## How does the spin projector become an integral over one angle, and how many quadrature points make it exact?

**Question.** I have an $N$-electron Slater determinant $\Phi$ that is not an eigenfunction of $\hat S^2$. The projector onto spin $S$ is an integral over all spin rotations. When does it collapse to an integral over the single angle $\beta$, and why does a finite number of points then give the integral without quadrature error? My determinant is non-collinear: three silicon dangling bonds sit at the corners of an equilateral triangle, each with one electron, and their spins point 120° apart in a plane. So it is not an eigenfunction of $\hat S_z$ either.

---

## Answer

The $\beta$ integral is what remains after $S_z$ has been projected on both sides. Its integrand is a polynomial in $\cos\beta$, which Gauss–Legendre quadrature integrates exactly. For your determinant, the $S_z$ projections have to be done as well, and finite sums do them exactly too.

### 1. Premises and conventions

Spin operators are in units of $\hbar$. Rotations are

$$\hat R(\Omega)=e^{-i\alpha \hat S_z}e^{-i\beta \hat S_y}e^{-i\gamma \hat S_z},\qquad 0\le\alpha,\gamma<2\pi,\quad 0\le\beta\le\pi,$$

with $d\Omega=\sin\beta\,d\alpha\,d\beta\,d\gamma$. With the standard phases of $|SM\rangle$,

$$D^S_{MK}(\Omega)=\langle SM|\hat R|SK\rangle=e^{-iM\alpha}\,d^S_{MK}(\beta)\,e^{-iK\gamma},$$

where $d^S_{MK}$ is real, because $\hat S_y$ has an imaginary matrix.

The electron number $N$ is fixed. All spins $S'$ that occur are then integers, or all are half-integers, and $S$ is taken from the same class. Let $S_{\max}$ be the largest total spin contained in $\Phi$. Coupling $N$ spins 1/2 gives $S_{\max}\le N/2$, so $N/2$ can be used in its place.

### 2. The group integral is a projector

Let $|\tau S'M'\rangle$ be an orthonormal basis of the $N$-electron space, with $\tau$ labelling different multiplets of the same spin. A rotation mixes states within a multiplet, so

$$\hat R(\Omega)=\sum_{\tau S'M'K'}D^{S'}_{M'K'}(\Omega)\,|\tau S'M'\rangle\langle\tau S'K'| .$$

Schur orthogonality on SU(2), whose volume in these angles is $16\pi^2$ with $0\le\gamma<4\pi$, reads

$$\int_{SU(2)} D^{S*}_{MK}D^{S'}_{M'K'}\,d\Omega=\frac{16\pi^2}{2S+1}\,\delta_{SS'}\delta_{MM'}\delta_{KK'} .$$

Shifting $\gamma$ by $2\pi$ multiplies the integrand by $(-1)^{2S+2S'}$. This is $+1$, since $S-S'$ is an integer. The range $0\le\gamma<2\pi$ therefore gives half the integral, and

$$\hat P^S_{MK}\equiv\frac{2S+1}{8\pi^2}\int D^{S*}_{MK}(\Omega)\,\hat R(\Omega)\,d\Omega=\sum_\tau|\tau SM\rangle\langle\tau SK| .$$

For $M=K$ this is the orthogonal projector onto spin $S$ and $S_z=M$. For $M\ne K$ it transfers the component $K$ to the component $M$.

### 3. Reduction to one angle

Insert the factorised forms of $D^{S*}_{MK}$ and $\hat R$. The $\alpha$ integral is

$$\frac1{2\pi}\int_0^{2\pi}e^{i\alpha(M-\hat S_z)}\,d\alpha=\hat\Pi_M,$$

the projector onto $S_z=M$, because $M-\hat S_z$ has integer eigenvalues. The $\gamma$ integral gives $\hat\Pi_K$ in the same way. Hence

$$\hat P^S_{MK}=\hat\Pi_M\left[\frac{2S+1}{2}\int_0^\pi\sin\beta\;d^S_{MK}(\beta)\,e^{-i\beta\hat S_y}\,d\beta\right]\hat\Pi_K .$$

If $\Phi$ satisfies $\hat S_z\Phi=M\Phi$, then $\hat\Pi_M\Phi=\Phi$, and both outer projectors drop out of the expectation value:

$$\langle\Phi|\hat P^S_{MM}|\Phi\rangle=\frac{2S+1}{2}\int_0^\pi\sin\beta\;d^S_{MM}(\beta)\,\langle\Phi|e^{-i\beta\hat S_y}|\Phi\rangle\,d\beta .$$

The bracket alone is not the projector, even when it acts on an $S_z$ eigenstate. For one electron with $S=M=1/2$ it gives

$$\int_0^\pi\sin\beta\cos\tfrac\beta2\left(\cos\tfrac\beta2\,|{\uparrow}\rangle+\sin\tfrac\beta2\,|{\downarrow}\rangle\right)d\beta=|{\uparrow}\rangle+\tfrac{\pi}{4}|{\downarrow}\rangle .$$

The left factor $\hat\Pi_M$ removes the second term. In an expectation value, the bra $\langle\Phi|$ does this.

### 4. The integrand is a polynomial in $\cos\beta$

Write $c=\cos(\beta/2)$, $s_\beta=\sin(\beta/2)$ and $x=\cos\beta$. The function $d^S_{MM}$ is the same for every multiplet of spin $S$, so it may be computed from $2S$ spins 1/2 in a symmetric state. There $|SM\rangle$ is the equal-weight sum of all configurations with $S+M$ spins up and $S-M$ down.

Each single spin transforms as $|{\uparrow}\rangle\to c|{\uparrow}\rangle+s_\beta|{\downarrow}\rangle$ and $|{\downarrow}\rangle\to-s_\beta|{\uparrow}\rangle+c|{\downarrow}\rangle$. Start from one configuration. To reach another with the same $M$, flip $k$ up spins and $k$ down spins. The amplitude is $(-1)^k s_\beta^{2k}c^{2S-2k}$, and the choices number $\binom{S+M}{k}\binom{S-M}{k}$. By symmetry, every starting configuration gives the same sum, so

$$d^S_{MM}(\beta)=\sum_{k=0}^{S-|M|}(-1)^k\binom{S+M}{k}\binom{S-M}{k}\,c^{2S-2k}s_\beta^{2k}.$$

Now use $c^2=(1+x)/2$ and $s_\beta^2=(1-x)/2$, and take out the factor $c^{2|M|}$:

$$d^S_{MM}=c^{2|M|}\,p_{SM}(x),\qquad \deg p_{SM}=S-|M| .$$

The degree is not lower, because the sign $(-1)^k$ cancels the sign of the leading term of $(1-x)^k$, and all contributions to the highest power are positive.

Next, expand the overlap with the form of $\hat R$ in section 2:

$$\langle\Phi|\hat\Pi_M e^{-i\beta\hat S_y}\hat\Pi_M|\Phi\rangle=\sum_{S'\le S_{\max}}w_{S'M}\,d^{S'}_{MM}(\beta),\qquad w_{S'M}=\sum_\tau|\langle\tau S'M|\Phi\rangle|^2 .$$

Each term of the integrand contains

$$d^S_{MM}\,d^{S'}_{MM}=\left(\frac{1+x}{2}\right)^{2|M|}p_{SM}(x)\,p_{S'M}(x).$$

The exponent $2|M|$ is an integer, so half-integer spins leave no square root. The degree is $2|M|+(S-|M|)+(S'-|M|)=S+S'$, and the whole integrand has degree at most $S+S_{\max}$.

A Hamiltonian $\hat H$ that commutes with all spin components preserves this structure. In $\langle\Phi|\hat H\hat\Pi_Me^{-i\beta\hat S_y}\hat\Pi_M|\Phi\rangle$ the weights $w_{S'M}$ are replaced by other constants, while the functions $d^{S'}_{MM}$ stay. The numerator of the projected energy obeys the same degree bound.

### 5. The number of points

With $\sin\beta\,d\beta\to dx$ on $[-1,1]$, Gauss–Legendre quadrature with $n$ nodes $x_i$ and weights $g_i$ is exact for polynomials up to degree $2n-1$. The condition $2n-1\ge S+S_{\max}$ gives

$$\boxed{\,n_\beta=\left\lceil\frac{S+S_{\max}+1}{2}\right\rceil\,}$$

as a sufficient number of points.

For a determinant that is not an $S_z$ eigenstate, replace each outer integral by a sum over $\alpha_k=2\pi k/n$:

$$\hat\Pi_M=\frac1n\sum_{k=0}^{n-1}e^{i\alpha_k(M-\hat S_z)} .$$

On a component with $S_z=M'$, this geometric sum is 1 if $M-M'$ is a multiple of $n$, and 0 otherwise. Since $|M-M'|\le S_{\max}+|M|$, the choice $n=S_{\max}+|M|+1$ leaves $M'=M$ alone. The same holds for $\gamma$.

### 6. Your triangle of dangling bonds

**The determinant.** Take one real normalised orbital $\chi_A$ per dangling bond, $A=0,1,2$, with equal mutual overlaps $\langle\chi_A|\chi_B\rangle=s$. The value $s=$ 0.2 is an assumed model parameter. With $\omega=e^{2\pi i/3}$, the occupied spin orbitals are

$$\chi_A\,\frac{|{\uparrow}\rangle+\omega^A|{\downarrow}\rangle}{\sqrt2},$$

whose spins lie in the $xy$ plane, 120° apart.

A unitary mixing of occupied orbitals changes the determinant by a phase at most. Define $\kappa_j=\sum_A\omega^{jA}\chi_A/\sqrt3$, with $j$ counted modulo 3. The mixed orbitals are $\psi_j=(\kappa_j|{\uparrow}\rangle+\kappa_{j+1}|{\downarrow}\rangle)/\sqrt2$. The $\kappa_j$ are orthogonal, with squared norms $a=1+2s$ for $j=0$ and $b=1-s$ for $j=1,2$.

**The rotated overlap.** $\hat R$ rotates each electron by the same $2\times2$ matrix $U$, with

$$U_{11}=e^{-i(\alpha+\gamma)/2}c,\quad U_{22}=U_{11}^*,\quad U_{21}=e^{i(\alpha-\gamma)/2}s_\beta,\quad U_{12}=-U_{21}^* .$$

The overlap of two determinants is the determinant of their orbital overlaps. Apart from a common factor $1/8$, it is

$$G=\det\begin{pmatrix}aU_{11}+bU_{22}&bU_{21}&aU_{12}\\ bU_{12}&b(U_{11}+U_{22})&bU_{21}\\ aU_{21}&bU_{12}&bU_{11}+aU_{22}\end{pmatrix}.$$

Call the diagonal elements $D_0,D_1,D_2$. Expansion gives

$$G=D_0D_1D_2+ab^2(U_{12}^3+U_{21}^3)-U_{12}U_{21}\,(b^2D_0+a^2D_1+b^2D_2).$$

Without rotation, $G_0=2b(a+b)^2$, and $\langle\Phi|\hat R|\Phi\rangle=G/G_0$ for normalised $\Phi$.

**Projection of $S_z$.** The $\alpha$ and $\gamma$ sums select the terms with phase $e^{-iM(\alpha+\gamma)}$.

- For $M=3/2$ this is $U_{11}^3$, with coefficient $ab^2$. The result is $ab^2c^3$.
- For $M=1/2$ there are two terms, $U_{11}^2U_{22}$ and $-U_{11}U_{12}U_{21}$. Both have the coefficient $b(a^2+ab+b^2)$. Since $-U_{12}U_{21}=s_\beta^2$, they add to $b(a^2+ab+b^2)(c^3+cs_\beta^2)=b(a^2+ab+b^2)\,c$.

Exchanging $U_{11}$ and $U_{22}$ leaves $G$ unchanged, so $-M$ gives the same as $M$. After division by $G_0$, the overlaps are $p_{3/2}\,c^3$ and $p_{1/2}\,c$, with

$$p_{3/2}=\frac{ab}{2(a+b)^2},\qquad p_{1/2}=\frac{a^2+ab+b^2}{2(a+b)^2}.$$

**Quadrature in $\beta$.** Here $S_{\max}=3/2$, and the rule gives $n_\beta=2$ for both $S=1/2$ and $S=3/2$. The nodes are $x=\pm1/\sqrt3$, with weights 1. Section 4 supplies

$$d^{1/2}_{1/2,1/2}=c,\qquad d^{3/2}_{3/2,3/2}=c^3,\qquad d^{3/2}_{1/2,1/2}=c^3-2cs_\beta^2=c\,\frac{3x-1}{2}.$$

The table lists $\frac{2S+1}{2}\sum_i g_i\,d^S_{MM}\,f_M$ with $f_{1/2}=c$ and $f_{3/2}=c^3$. The one-node rule has $x=0$ and weight 2.

| $S$ | $M$ | Integrand $d^S_{MM}f_M$ | One node | Two nodes |
|---|---|---|---|---|
| 1/2 | 1/2 | $(1+x)/2$ | 1 | 1 |
| 3/2 | 1/2 | $(1+x)(3x-1)/4$ | −1 | 0 |
| 3/2 | 3/2 | $(1+x)^3/8$ | 1/2 | 1 |

Summing over $\pm M$ with two nodes gives the weights of the two spins in $\Phi$:

$$w_{1/2}=2p_{1/2}=\frac{a^2+ab+b^2}{(a+b)^2},\qquad w_{3/2}=2p_{3/2}=\frac{ab}{(a+b)^2}.$$

**Numbers.** The assumed overlap gives $a=$ 1.4 and $b=$ 0.8. The doublet weight is 0.769 and the quartet weight is 0.231, which add to 1. The corresponding $\langle\hat S^2\rangle=\frac34w_{1/2}+\frac{15}{4}w_{3/2}$ is 1.44, above the pure-doublet value of 3/4.

With a single $\beta$ node, the quartet "weight" would be $p_{3/2}-2p_{1/2}=$ −0.653. A negative value is impossible for the expectation value of a projector. The second node removes the error completely, as the degree count requires.

Two $\beta$ nodes give a positive quartet weight and one node a negative one at every overlap $s$ plotted, with $s$ kept equal for all three pairs of orbitals. As $s$ grows, the exact weight falls towards zero, while the one-node value moves further below it.

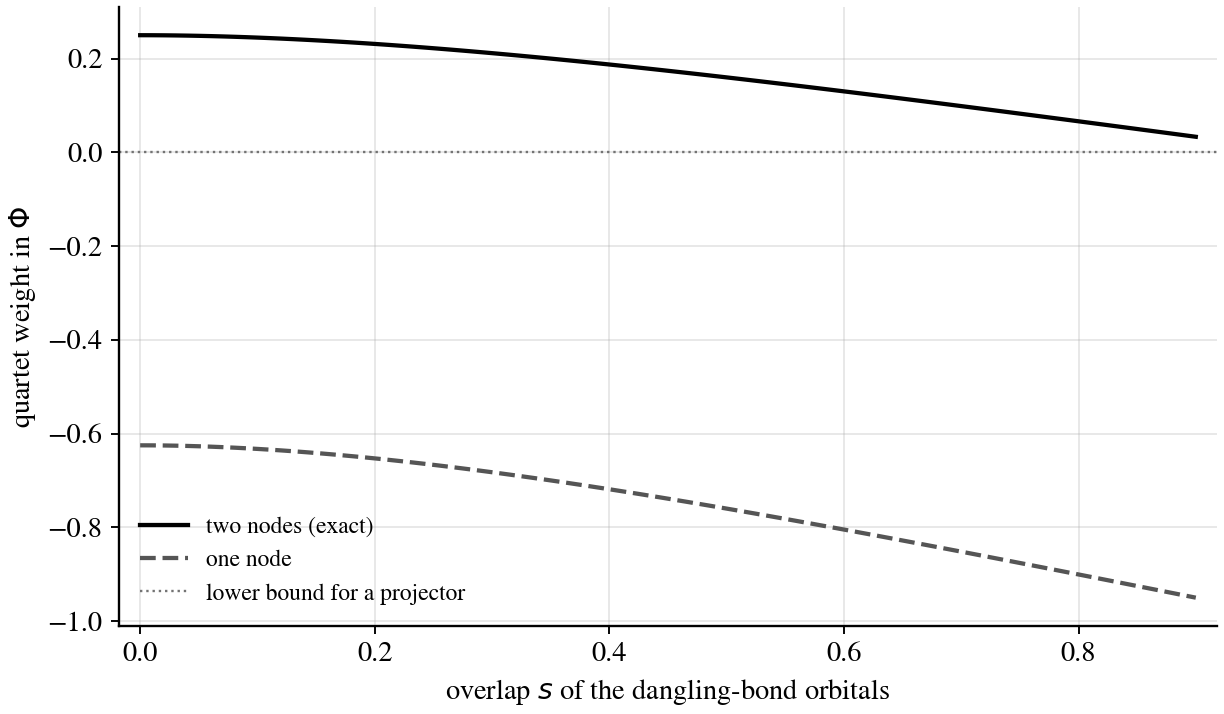

The derivation used one real orbital per centre and equal overlaps. The same formulas therefore hold for equilateral H$_3$ with one 1s function per atom, with $s$ the overlap of those functions.